## Voltage ramp and ion-energy droop: limits and scaling

### Charge balance

A supply of voltage $V(t)$ drives a metal-coated wafer of area $A$ through a blocking capacitor $C_b$, giving a series capacitance per area $C=C_b/A$. The plasma is at zero potential and the wafer at $-U$. We assume a constant sheath capacitance per area $C_s$ and a constant ion current density $J$ at the wafer. Ions of elementary charge $q$ start from rest and cross the sheath without collisions, quickly compared with changes of $U$, so they arrive with energy $qU$. Boltzmann electrons carry an opposing current density $J e^{-(U-U_f)/\theta}$, where $\theta=k_BT_e/q$ and $U_f$ is the floating value of $U$.

The wafer's charge per area, $-C(U+V)-C_sU$, changes at a rate equal to the net current density. With $r=-dV/dt$,

$$(C+C_s)\frac{dU}{dt}=Cr-J\left[1-e^{-(U-U_f)/\theta}\right].$$

A sudden step $-V_0$ from the floating state conserves this charge, so the pulse starts at $U_0=U_f+V_0C/(C+C_s)$.

### Dimensionless form

The eight quantities $U-U_f$, $U_0-U_f$, $\theta$, $t$, $J$, $C$, $C_s$ and $r$ involve three dimensions: voltage, time and charge per area. They form five groups:

$$y=\frac{U-U_f}{\theta},\quad y_0=\frac{U_0-U_f}{\theta},\quad \kappa=\frac{C_s}{C},\quad \rho=\frac{Cr}{J},\quad \tau=\frac{Jt}{(C+C_s)\theta}.$$

The balance becomes $dy/d\tau=\rho-1+e^{-y}$, which is linear in $e^y$. For constant $\rho$,

$$e^y=e^{y_0+(\rho-1)\tau}+\frac{e^{(\rho-1)\tau}-1}{\rho-1}.$$

### Ramp rate

Constant ion energy requires $dy/d\tau=0$, or

$$\frac{dV}{dt}=-\frac JC\left(1-e^{-y_0}\right)\;\to\;-\frac JC\qquad(y_0\gg1).$$

The limit is independent of $C_s$, since a constant sheath voltage draws no displacement current.

For $\rho<1$, $y$ settles at $-\ln(1-\rho)=\rho+\rho^2/2+\dots$ For $\rho>1$ it grows along the asymptote $(\rho-1)\tau+\ln[e^{y_0}+1/(\rho-1)]$. At the crossover $\rho=1$ it drifts logarithmically: $y=y_0+\ln(1+\tau e^{-y_0})$.

### Flat pulse

For $\rho=0$ the solution is $y=\ln(1+z)$ with $z=(e^{y_0}-1)e^{-\tau}$. The ion energy falls by

$$\Delta E=q\theta(y_0-y)=\frac{qJt}{C+C_s}-q\theta\ln\left[1+e^{-y_0}(e^\tau-1)\right].$$

**Pulse length.** Take $y_0\gg1$. While $e^{\tau-y_0}\ll1$ the fall is linear, with leading correction $-q\theta e^{-y_0}(e^\tau-1)$. At long times $y=z-z^2/2+\dots$, so the energy relaxes exponentially to $qU_f$. The linear law reaches that energy at $\tau=y_0$, giving the crossover time $t_*=CV_0/J$.

**Amplitude.** For $y_0\ll1$ the decay is exponential from the start:

$$y=y_0e^{-\tau}\left[1+\tfrac12y_0(1-e^{-\tau})+\dots\right].$$

The initial slope $-(1-e^{-y_0})$ has the asymptotes $-y_0$ and $-1$, which cross at $y_0=1$.

**Capacitance ratio.** In the linear stage,

$$\Delta E=\begin{cases}\dfrac{qJt}{C}\,(1-\kappa+\dots),&\kappa\ll1,\\[2ex]\dfrac{qJt}{C_s}\,(1-1/\kappa+\dots),&\kappa\gg1.\end{cases}$$

At the crossover $\kappa=1$ the fall is half of $qJt/C$.

### Numbers for a model reactor

Take a wafer of diameter 300 mm, $V_0=$ 50 V and $t=$ 2 µs. Assume $J=$ 1 mA/cm², $C_s=$ 1 pF/cm² and $k_BT_e=$ 3 eV.

| $C_b$ (nF) | $\kappa$ | $J/C$ (V/µs) | $t_*$ (µs) | $qJt/C$ (eV) | $\Delta E$ (eV) |
|---|---|---|---|---|---|
| 10 | 0.0707 | 70.7 | 0.707 | 141 | 46.7 |
| 100 | 0.00707 | 7.07 | 7.07 | 14.1 | 14.0 |
| 1000 | 7.07 × 10⁻⁴ | 0.707 | 70.7 | 1.41 | 1.41 |

With the smallest capacitor the pulse outlasts $t_*$ and the fall saturates. With the other two, $qJt/C$ gives $\Delta E$ to within 1%.

The energy fall $\Delta E$ is plotted against $C_b$ for $V_0=$ 50 V and $t=$ 2 µs, with the other parameters as above. Its two limits meet near $C_b=$ 28.3 nF, where $t_*=t$. Larger capacitors follow the linear law $qJt/C$, while with smaller ones the wafer returns to its floating value and the ions lose the whole initial excess $q(U_0-U_f)=qV_0/(1+\kappa)$.

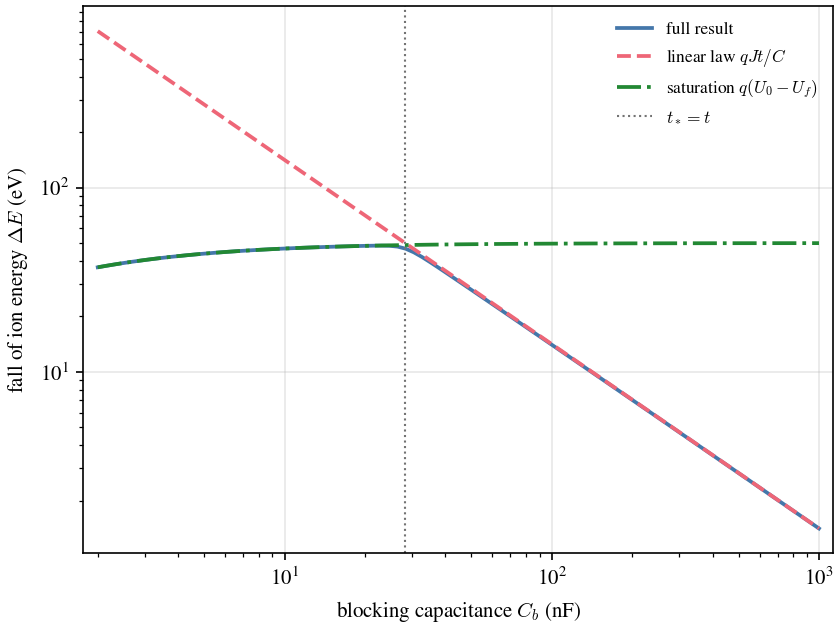

The logarithm in $\Delta E$ is non-negative, so $C+C_s\ge qJt/W$ suffices to keep the energy spread within an etching window of width $W$. For an assumed $W=$ 5 eV this means $C_b\ge$ 282 nF. Alternatively, the ramp holds the energy constant with 100 nF, at the cost of an extra supply swing $Jt/C=$ 14.1 V.